## Question

A thin circular loop of radius $a$ lies just above a thick conducting substrate whose skin depth is much larger than $a$. I want the series resistance it acquires from eddy currents. Can the whole substrate be replaced by one secondary circuit, and does that give the right coefficient? My case is a loop of radius 1 mm on 1 Ω cm silicon at 100 MHz.

## Answer

Yes. One current pattern is enough, and it gives

$$R=\frac{\mu_0^2\omega^2\sigma a^3}{3}\qquad (a/\delta\to0),\qquad \delta=\sqrt{\frac{2}{\omega\mu_0\sigma}} .$$

**Premises.** The wire is a filament carrying the peak current $I$, with time factor $e^{i\omega t}$. The substrate fills $z>0$, has uniform conductivity $\sigma$ and permeability $\mu_0$, and the loop lies at $z=0^-$. Displacement current is dropped. $R$ excludes the wire's own resistance.

### The pattern

Without the substrate, the loop's vector potential is azimuthal. For $z>0$,

$$A=\frac{\mu_0 a^2 I}{2}\,g,\qquad g(\rho,z)=\frac1a\int_0^\infty J_1(ka)J_1(k\rho)e^{-kz}\,dk .$$

Take a single mode of substrate current, $J_\phi=i_2\,g(\rho,z)$. It is axisymmetric and azimuthal, so it has no divergence and puts no charge on the surface.

Two numbers describe this circuit, and both need the norm of $g$. The orthogonality relation $\int_0^\infty \rho J_1(k\rho)J_1(k'\rho)\,d\rho=\delta(k-k')/k$ (here $\delta$ is the Dirac function) and $\int_0^\infty e^{-2kz}dz=1/(2k)$ give

$$\int g^2\,dV=\frac{\pi}{a^2}\int_0^\infty\frac{J_1(ka)^2}{k^2}\,dk=\frac{\pi}{a}\cdot\frac{4}{3\pi}=\frac{4}{3a}.$$

The mode's resistance and its mutual inductance with the loop are therefore

$$r=\frac1\sigma\int g^2\,dV=\frac{4}{3\sigma a},\qquad M=\frac1I\int gA\,dV=\frac{2\mu_0 a}{3}.$$

### Solving the one-mode model

To leading order the eddy currents' own field is left out, so Ohm's law reads $J_\phi=-i\omega\sigma A$. Multiplying by $g/\sigma$ and integrating gives $r i_2=-i\omega M I$, hence

$$i_2=-i\,\frac{\omega\mu_0\sigma a^2}{2}\,I=-i\left(\frac a\delta\right)^2 I .$$

Since $A\propto g$, this one amplitude satisfies Ohm's law at every point, not just on average. Equating the dissipated power $\tfrac12 r|i_2|^2$ to $\tfrac12RI^2$ gives

$$R=\frac{\omega^2M^2}{r}=\frac{\mu_0^2\omega^2\sigma a^3}{3}.$$

### Your numbers

- Skin depth: $\delta$ = 5.03 mm, so $a/\delta$ = 0.199.
- Secondary circuit: $\omega M$ = 0.526 Ω and $r$ = 13.3 Ω.
- Relative eddy current: $|i_2/I|$ = 0.0395.
- Acquired resistance: $R$ = 0.0208 Ω.

The ratio of displacement to conduction current density is $\omega\varepsilon_r\varepsilon_0/\sigma$ = 6.51 × 10⁻⁴. This uses the compiled static dielectric constant 11.7 (300 K; Ioffe Institute), assumed to apply at this frequency.

### Comparison with the full half-space

Now restore the eddy currents' own field. Each radial component decays as $e^{-\gamma z}$ in the substrate, with $\gamma^2=k^2+i\omega\mu_0\sigma$, and as $e^{kz}$ above it. $A$ is continuous at $z=0$, and its slope jumps by $-\mu_0$ times the loop's sheet current. This replaces the free-space factor $1/(2k)$ by $1/(k+\gamma)$, so the loop impedance is

$$Z=2\pi i\omega\mu_0a^2\int_0^\infty\frac{k\,J_1(ka)^2}{k+\gamma}\,dk .$$

Set $x=ka$, $q=\omega\mu_0\sigma a^2$ and $s=\sqrt{x^2+iq}$, with $\operatorname{Re}s>0$. Because $(x-s)(x+s)=-iq$,

$$\frac{2x}{x+s}=1-\frac{iq}{(x+s)^2},$$

and the real part of the impedance is

$$R_{\rm full}=\pi\omega\mu_0 a\,q\int_0^\infty J_1(x)^2\,\operatorname{Re}\frac{1}{(x+s)^2}\,dx .$$

For $q>0$, $\operatorname{Re}s>x$, so $|x+s|>2x$ and the integrand is smaller in magnitude than $J_1^2/(4x^2)$. Two consequences follow:

1. $R_{\rm full}<R$: within these premises, the one-mode result is an upper bound.
2. As $q\to0$ the integrand tends to $J_1^2/(4x^2)$. By dominated convergence $R_{\rm full}/R\to1$, which confirms the coefficient $1/3$.

Numerical integration for the same substrate and frequency gives:

| $a$ (mm) | $a/\delta$ | $R$, one mode (Ω) | $R_{\rm full}$ (Ω) | $R_{\rm full}/R$ |
|---|---|---|---|---|
| 1 | 0.199 | 0.0208 | 0.0182 | 0.876 |
| 0.1 | 0.0199 | 2.08 × 10⁻⁵ | 2.05 × 10⁻⁵ | 0.987 |

For your loop, the one-mode formula exceeds the full result by 14 %. For the smaller loop the excess is 1.3 %.

Compared with the one-mode result, the full half-space resistance falls further short as the loop grows relative to the skin depth. The plot shows this as the ratio $R_{\rm full}/R$, which depends only on $a/\delta$; the vertical line marks your loop, at $a/\delta$ = 0.199. Towards small $a/\delta$ the curve approaches 1, the one-mode limit.

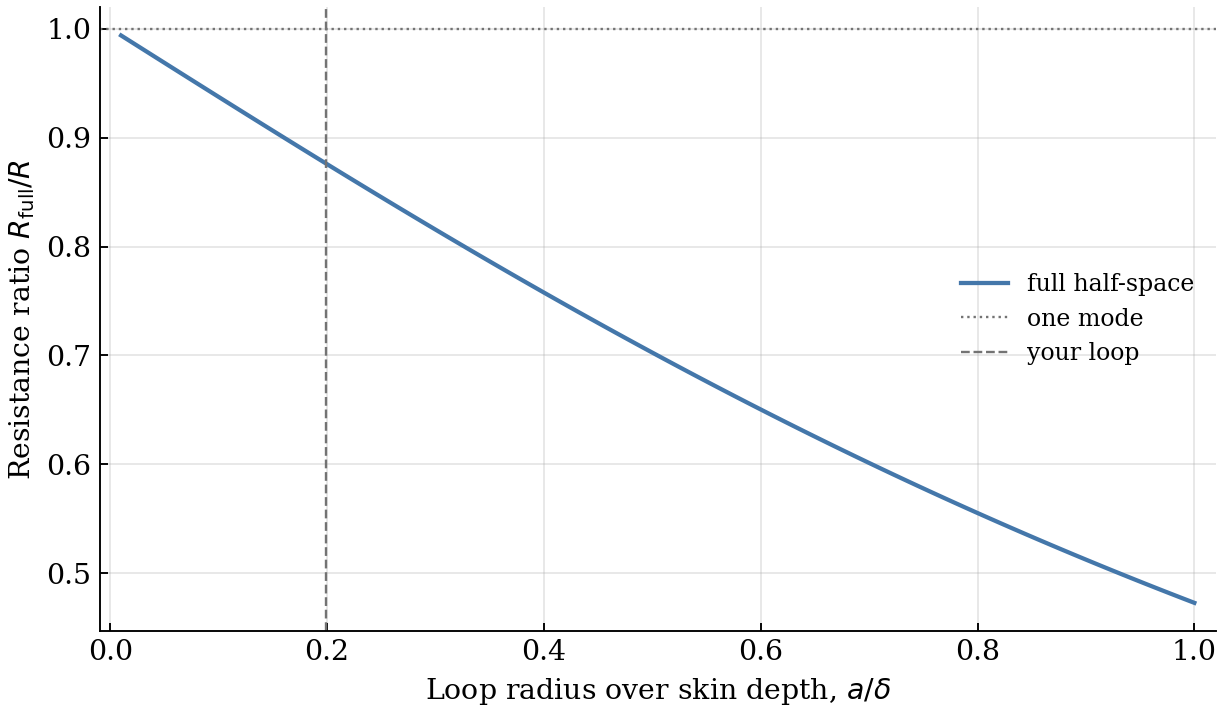

